# Why the barrier to runaway disappears

An electron in a cold, GaN-like crystal is pushed by a constant force and can shed energy only by emitting optical phonons of 0.092 eV each. Below the threshold momentum $p_0$ it has too little energy to emit even one. The maps show the average power balance, force against phonons, from a model with a parabolic band, a lowest-order emission rate and no other scattering.

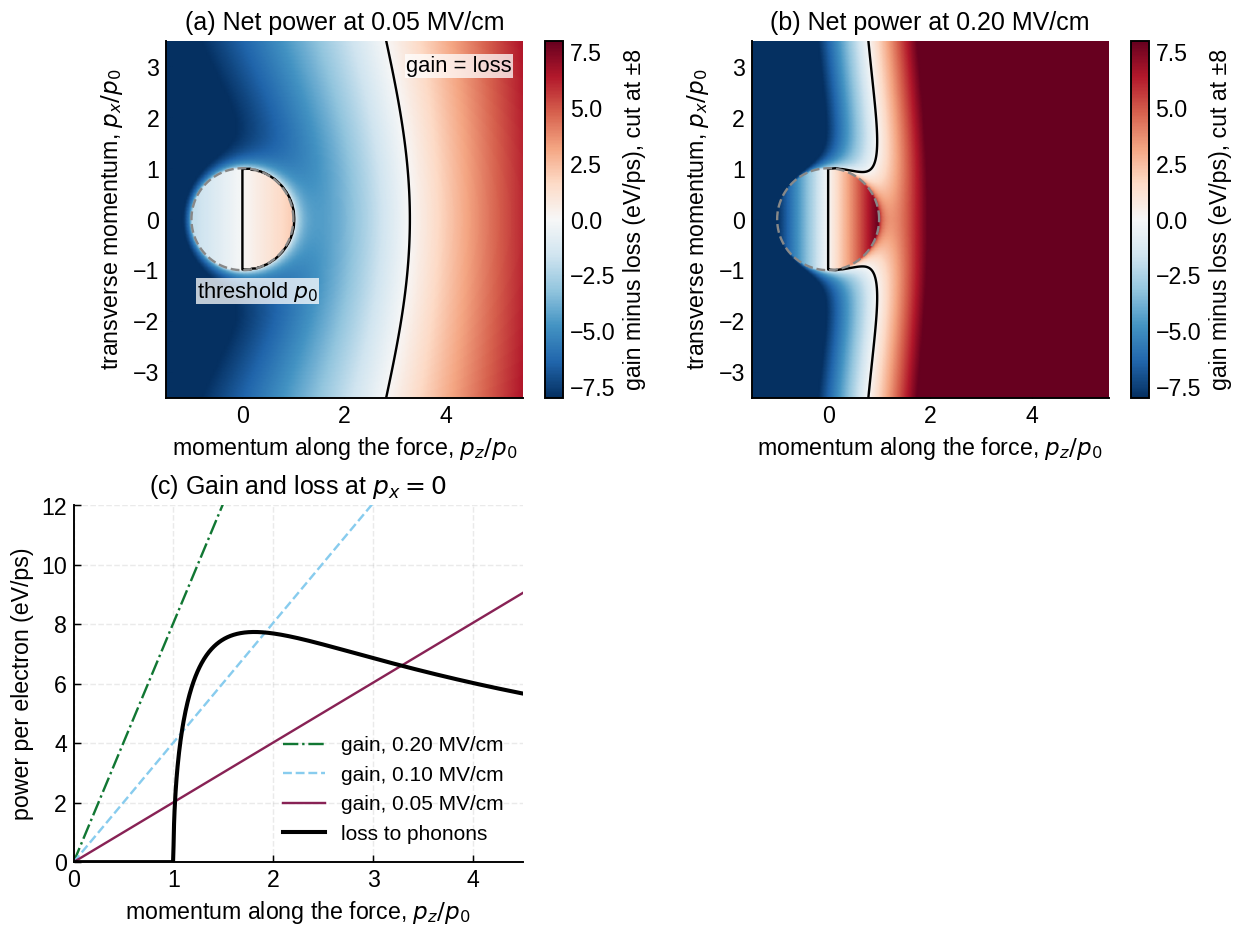

Start with me in panel (c), on the thick black curve. It leaves zero at $p_0$, climbs steeply, passes a maximum and then sinks. The sinking matters most today. Each emission costs the same energy, so the curve falls because emissions become rarer. A polar crystal couples most strongly to phonons of long wavelength, and a fast electron has less and less time for each of them: at high momentum the rate falls roughly as $(\ln p)/p$.

The gain is force times velocity, a straight line through the origin. Follow the dark red one, for 0.05 MV/cm. It meets the black curve twice. Around the first meeting, just above threshold, a little extra momentum makes the loss win, and a little less makes the gain win. On average, the electron is held. Around the second meeting the signs are reversed: go beyond it and the force wins by a growing margin.

Please read the momentum of that second meeting, in units of $p_0$. Square it, multiply by 0.092 eV, and you have the height of the barrier's outer edge: about 1 eV. In panel (a) the same point lies on the long black arc, and the blue between circle and arc is the barrier.

Now raise the field. The line steepens and its two meetings approach each other. When they merge, the barrier along the force is gone. No curve is drawn for that field, but we can find it. I lay my pointer through the origin of panel (c) and tilt it until it only grazes the black curve. It touches near $p_z=1.3\,p_0$, and at $p_z=p_0$ it stands at about 5.2 eV/ps. The light blue line, for 0.10 MV/cm, stands at 4.0 there. So the critical field is

$$F_c\approx 0.10\times\frac{5.2}{4.0}=0.13\ \text{MV/cm}.$$

Panel (b), at 0.20 MV/cm, lies beyond it. Look to the right of the dashed circle: the red pales but never turns blue. Yet above and below this opening, blue still reaches the circle. Why does the barrier survive there?

The loss depends only on the size of the momentum, while the gain depends only on its component along the force. On a ray from the origin at an angle $\theta$ to the force, the balance is therefore that of panel (c) with a weaker field, $F\cos\theta$. The barrier on that ray vanishes when $F\cos\theta$ exceeds $F_c$.

We can test this with the pointer. From the origin of panel (b), I turn it upward from the horizontal until it just touches the black line bordering the opening. The angle is close to 50°, and

$$0.20\times\cos 50^\circ\approx 0.13\ \text{MV/cm}.$$

The grazing line in one panel and the grazing ray in another are the same event. The ray compares powers; it isn't a path. The force itself carries electrons horizontally across the map.

What does an actual electron do with all this? It doesn't settle at the first meeting point, because emission comes in whole quanta. Up to about $1.4\,p_0$ it holds less than two quanta of energy, so one emission leaves it with less than one. It lands back inside the dashed circle, where it can't emit, and the force drives it out again. The average balance tells us which way the odds lean. Below $F_c$, an electron that happens not to emit for long enough can still cross the blue; in this model such escapes are no longer rare near 0.1 MV/cm. Above $F_c$, many electrons are still thrown back.

And where do the escaped ones go? In a parabolic band, upward without end. In real GaN the band bends away from the parabola, so their fate has to be calculated with the true band structure.